Constant-kernel coagulation of an initially monodisperse aerosol

Student: I want nₖ(t), the number per unit volume of clusters that contain k primary particles. What has to be granted before the algebra starts?

Lecturer: Five premises.

(1) The aerosol is spatially uniform in a gas volume of constant size. No particle enters it, leaves it or settles on a wall.

(2) At t = 0 there are N₀ identical primary particles per unit volume, with N₀ > 0. So n₁(0) = N₀, and nₖ(0) = 0 for k ≥ 2.

(3) Clusters merge in pairs, and no cluster breaks up: sizes i and j become size i + j.

(4) Every pair of clusters has the same chance per unit time to merge, whatever the two sizes. For i ≠ j the number of mergers per unit volume and time is K nᵢ nⱼ. The kernel K is a positive constant.

(5) The nₖ are non-negative continuous concentrations that are continuously differentiable in time, and their sum N = n₁ + n₂ + n₃ + … stays bounded on every finite time interval.

Student: Premise (4) gives unlike sizes. What about two clusters of the same size?

Lecturer: Count pairs. With Mᵢ clusters of size i and Mⱼ of size j, there are MᵢMⱼ unlike pairs. Among the Mᵢ clusters themselves there are Mᵢ(Mᵢ − 1)/2 pairs. In the continuous description of premise (5) this becomes Mᵢ²/2. The chance per pair is the same, so like clusters merge at the rate ½K nᵢ².

Student: Then a merger of two like clusters removes two clusters of that size. Does the half survive in the loss term?

Lecturer: No. The event rate ½K nₖ² times two clusters lost per event gives K nₖ². Mergers with every other size j remove K nₖ nⱼ. Together, size k is lost at the rate K nₖ(n₁ + n₂ + …) = K nₖ N.

For the gain, sum over ordered pairs with i + j = k and put ½ in front. An unlike pair then appears twice and contributes K nᵢ nⱼ. A like pair appears once and contributes ½K nᵢ². Both agree with the rates just found. The balance is

dnₖ/dt = ½K Σ(i=1…k−1) nᵢ nₖ₋ᵢ − K nₖ N.   (A)

For k = 1 the gain sum is empty, because no merger produces a primary particle.

Student: Equation (A) is an infinite set, and each member contains N, which depends on all of them. How do you get started?

Lecturer: By finding N first. Integrate (A) from 0 to t and add up all k. The gain terms are all non-negative, and so are the loss terms. Tonelli's theorem therefore allows sum and integral to be exchanged within each group. In the gain group, every ordered pair (i, j) occurs once, namely at k = i + j, so the double sum is N². In the loss group, the sum of nₖN over k is also N². Since N is bounded, both integrals are finite and may be subtracted:

N(t) = N₀ + ½K ∫₀ᵗ N² dt′ − K ∫₀ᵗ N² dt′ = N₀ − ½K ∫₀ᵗ N² dt′.

Student: To get a differential equation you must differentiate N. Premise (5) makes each nₖ differentiable, but an infinite sum need not inherit that.

Lecturer: The integral equation supplies it. The integral of a bounded function is continuous in its upper limit, so N is continuous. Then N² is continuous too, and the fundamental theorem of calculus gives

dN/dt = −½K N².   (B)

The factor ½ has a direct reading: the merger rate over all pairs is ½K N², and each merger lowers the number of clusters by one.

Student: Next you will divide by N². What if N reaches zero?

Lecturer: It starts at N₀ > 0. While N stays positive, (B) gives

d(1/N)/dt = −(1/N²) dN/dt = K/2, hence 1/N = 1/N₀ + Kt/2.

Define the dimensionless time s = K N₀ t/2. Then

N = N₀/(1 + s).   (C)

Suppose there were a first time at which N vanished. Just before it, (C) would hold, and by continuity N at that time would equal N₀/(1 + s), which is positive. That is a contradiction, so (C) holds for all t ≥ 0.

Student: Good. Now N is a known function, but (A) is still nonlinear.

Lecturer: It is nonlinear in the smaller sizes alone. The gain of size k contains n₁ to nₖ₋₁, and nₖ itself enters linearly through the loss. So the equations can be solved in the order k = 1, 2, 3, and so on. Two changes of variable make each one a simple integral.

First write nₖ = N₀ xₖ and use s as time. Since ds = ½K N₀ dt, divide (A) by ½K N₀². The gain loses its prefactor, and the loss becomes 2xₖ N/N₀:

dxₖ/ds = Σ(i=1…k−1) xᵢ xₖ₋ᵢ − 2xₖ/(1 + s).   (D)

Student: The last term is there for every k. Can it be removed once for all of them?

Lecturer: Yes, by the integrating factor (1 + s)². Put yₖ = (1 + s)² xₖ. The product rule gives

dyₖ/ds = (1 + s)² dxₖ/ds + 2(1 + s) xₖ.

Insert (D). Its loss term contributes −2(1 + s)xₖ, which cancels the last term. What remains is

dyₖ/ds = (1 + s)² Σ xᵢ xₖ₋ᵢ = (1 + s)⁻² Σ yᵢ yₖ₋ᵢ,

because each x equals y/(1 + s)², so the product of two brings (1 + s)⁻⁴.

Student: Now there is a factor (1 + s)⁻² in front of every sum.

Lecturer: It is absorbed in a second change of time. Let u = s/(1 + s). Then du/ds = [(1 + s) − s]/(1 + s)² = (1 + s)⁻², and dividing by it leaves

dyₖ/du = Σ(i=1…k−1) yᵢ yₖ₋ᵢ, with y₁ = 1 and yₖ = 0 for k ≥ 2 at u = 0.   (E)

As s runs from 0 to infinity, u rises from 0 towards 1.

Student: I can do the first few. For k = 1 the sum is empty, so y₁ = 1 throughout. For k = 2 the right side is y₁² = 1, so y₂ = u. For k = 3 it is 2y₁y₂ = 2u, so y₃ = u². But three cases are not a proof for all k.

Lecturer: They suggest the claim yₖ = uᵏ⁻¹, and induction proves it. The claim holds for k = 1. Let k ≥ 2 and assume it for all sizes below k. Every term in the sum of (E) is then

yᵢ yₖ₋ᵢ = uⁱ⁻¹ uᵏ⁻ⁱ⁻¹ = uᵏ⁻²,

which does not depend on i. There are k − 1 terms, so

dyₖ/du = (k − 1) uᵏ⁻².

Integrating from u = 0, where yₖ = 0, gives yₖ = uᵏ⁻¹. This completes the induction.

Now go back through the substitutions: nₖ = N₀ yₖ/(1 + s)² and u = s/(1 + s). Therefore

nₖ = N₀ sᵏ⁻¹/(1 + s)ᵏ⁺¹, with s = K N₀ t/2.   (F)

At s = 0 and k = 1 the factor s⁰ is read as 1.

Student: You used N in the loss term before you knew the nₖ. Does their sum really give that N back?

Lecturer: Sum the geometric series. For finite s, u < 1, and 1 − u = 1/(1 + s). Hence

Σ nₖ = N₀(1 + s)⁻² Σ uᵏ⁻¹ = N₀(1 + s)⁻²/(1 − u) = N₀/(1 + s).

This is (C), so the loss term was the right one. It also shows that N never exceeds N₀, as premise (5) needs. So (F) is a solution, and since each step from the premises was forced, it is the unique one.

Student: And the particle material? Mergers must not create or destroy any.

Lecturer: Use Σ k uᵏ⁻¹ = 1/(1 − u)², the derivative of the geometric series with respect to u. Then

Σ k nₖ = N₀(1 + s)⁻²(1 + s)² = N₀.

The number of primary particles, free and bound, is conserved. Dividing by N gives the mean number of primary particles per cluster, 1 + s.

Student: Does each cluster size have its own moment of greatest abundance?

Lecturer: For k ≥ 2 and s > 0, differentiate the logarithm of (F):

d ln nₖ/ds = (k − 1)/s − (k + 1)/(1 + s) = (k − 1 − 2s)/[s(1 + s)].

This is positive before s = (k − 1)/2 and negative after it. Pairs peak at s = 1/2, triples at s = 1, and quadruples at s = 3/2. Primary particles decrease from the start, since n₁ = N₀/(1 + s)².

Student: So at a fixed time, which size dominates?

Lecturer: That depends on whether you count clusters or material. By number, nₖ₊₁/nₖ = u < 1, so primary particles are the most numerous class at every time. By material, compare k nₖ with its successor:

(k + 1)nₖ₊₁/(k nₖ) = (k + 1)u/k.

This exceeds 1 when (k + 1)u > k, that is when k < u/(1 − u) = s. The material per size class therefore rises with k as long as k is below s, and falls once k is above s.

The plot below shows the share of the material, k nₖ/N₀, held by each of the four smallest sizes as a function of the dimensionless time s. Pairs overtake primary particles at s = 1, triples overtake pairs at s = 2, and quadruples overtake triples at s = 3. Each of these crossings comes after the larger of the two sizes has passed its own peak.

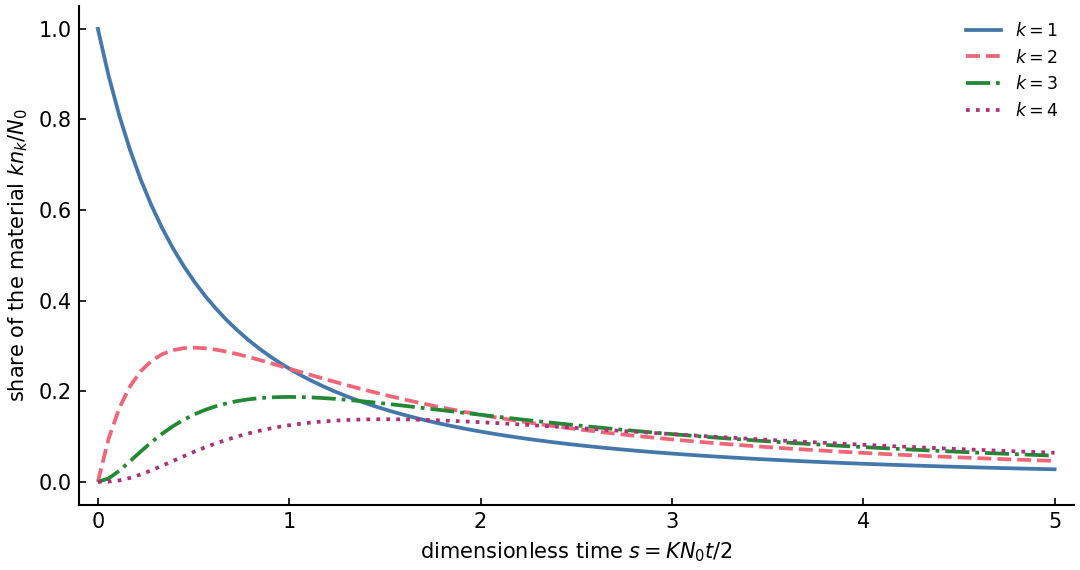

Student: All of this hangs on K. For powder in hot exhaust, where would a value come from?

Lecturer: From Brownian motion, with further premises: clusters are spheres of radius rᵢ, they diffuse independently, they stick at contact, and the diffusion towards a chosen sphere is steady. Two independent displacements have variances that add, so the relative motion has the diffusion coefficient D = Dᵢ + Dⱼ. Contact occurs at the centre distance b = rᵢ + rⱼ.

Around the chosen sphere, let c(r) be the concentration of the other clusters. It must satisfy d(r² dc/dr)/dr = 0, vanish at r = b and tend to nⱼ far away. The solution is c = nⱼ(1 − b/r). The inward flow is 4πr² D dc/dr = 4πDb nⱼ, the same at every r. Multiplying by nᵢ chosen spheres per unit volume gives the kernel

Kᵢⱼ = 4π(rᵢ + rⱼ)(Dᵢ + Dⱼ).

For the mobility take the Stokes drag divided by a slip factor C that is the same for all clusters. The Einstein relation then reads Dᵢ = k_B T C/(6πη rᵢ), where k_B is Boltzmann's constant, T the temperature and η the gas viscosity. It follows that

Kᵢⱼ = (2k_B T C/3η)(rᵢ + rⱼ)²/(rᵢ rⱼ).   (G)

Student: But (G) depends on the radii. You promised me a constant.

Lecturer: For equal radii the last fraction is 4, whatever the radius, and

K = 8k_B T C/(3η).   (H)

Premise (4) assigns this value to all pairs. For unequal radii, (rᵢ − rⱼ)² ≥ 0 gives (rᵢ + rⱼ)² ≥ 4rᵢ rⱼ, so Kᵢⱼ ≥ K. If eight primary particles fuse to one sphere, its radius is twice that of a primary particle, and its kernel with a primary particle is 9/8 of K.

Student: Then what does the constant-kernel result tell me about spheres that follow (G)?

Lecturer: It bounds their total number. Provided that the sum over sizes may be differentiated term by term and rearranged for that kernel as well, their number obeys

dN/dt = −½ ΣΣ Kᵢⱼ nᵢ nⱼ ≤ −½K N².

So d(1/N)/dt ≥ K/2, and their N is at most N₀/(1 + s).

Student: Let me see it with numbers, for silica powder at 800 K.

Lecturer: Take a model silica aerosol carried along in a parcel of exhaust gas at a constant 800 K, for a travel time of 10 s. I assume N₀ = 10¹⁴ m⁻³, counted per volume of hot gas, primary spheres of diameter 400 nm, and a slip factor C = 2.5. For the gas viscosity I assume Sutherland's law,

η(T) = η_r (T/T_r)^(3/2) (T_r + S)/(T + S),

with the assumed parameters η_r = 1.8 × 10⁻⁵ Pa s at T_r = 300 K and S = 110 K.

Student: Why not put η_r straight into (H)?

Lecturer: Because the drag acts in the hot gas. At 800 K the law gives η = 3.53 × 10⁻⁵ Pa s, which is 1.96 times η_r. Since K is proportional to 1/η, the cold value would make K too large by that same factor. With the corrected viscosity,

K = 8k_B T C/(3η) = 2.09 × 10⁻¹⁵ m³/s,

s = K N₀ t/2 = 1.04.

The total number falls to

N = N₀/(1 + s) = 4.90 × 10¹³ m⁻³,

which is 49.0 percent of N₀. Equation (F) gives the smallest sizes:

k = 1: nₖ = 2.40 × 10¹³ m⁻³, with 24.0 percent of the material
k = 2: nₖ = 1.22 × 10¹³ m⁻³, with 24.5 percent of the material
k = 3: nₖ = 6.24 × 10¹² m⁻³, with 18.7 percent of the material
k = 4: nₖ = 3.19 × 10¹² m⁻³, with 12.7 percent of the material

Student: Primary particles lead by number, but pairs hold more material. That fits your rule, because s lies between 1 and 2.

Lecturer: It does. And since s also lies between 1 and 3/2, pairs and triples are past their peaks, while quadruples are still increasing. The mean cluster contains 1 + s = 2.04 primary particles. Fused to one sphere, that volume has the diameter

(1 + s)^(1/3) × 400 nm = 508 nm.

Student: And if I had left the viscosity at its cold value, with all other inputs unchanged?

Lecturer: Then s would come out as 2.05 and N as 3.28 × 10¹³ m⁻³, which is 0.671 times the corrected number. In this model, the uncorrected viscosity overstates the growth of the powder and understates the number of clusters that reach the end of the hot section.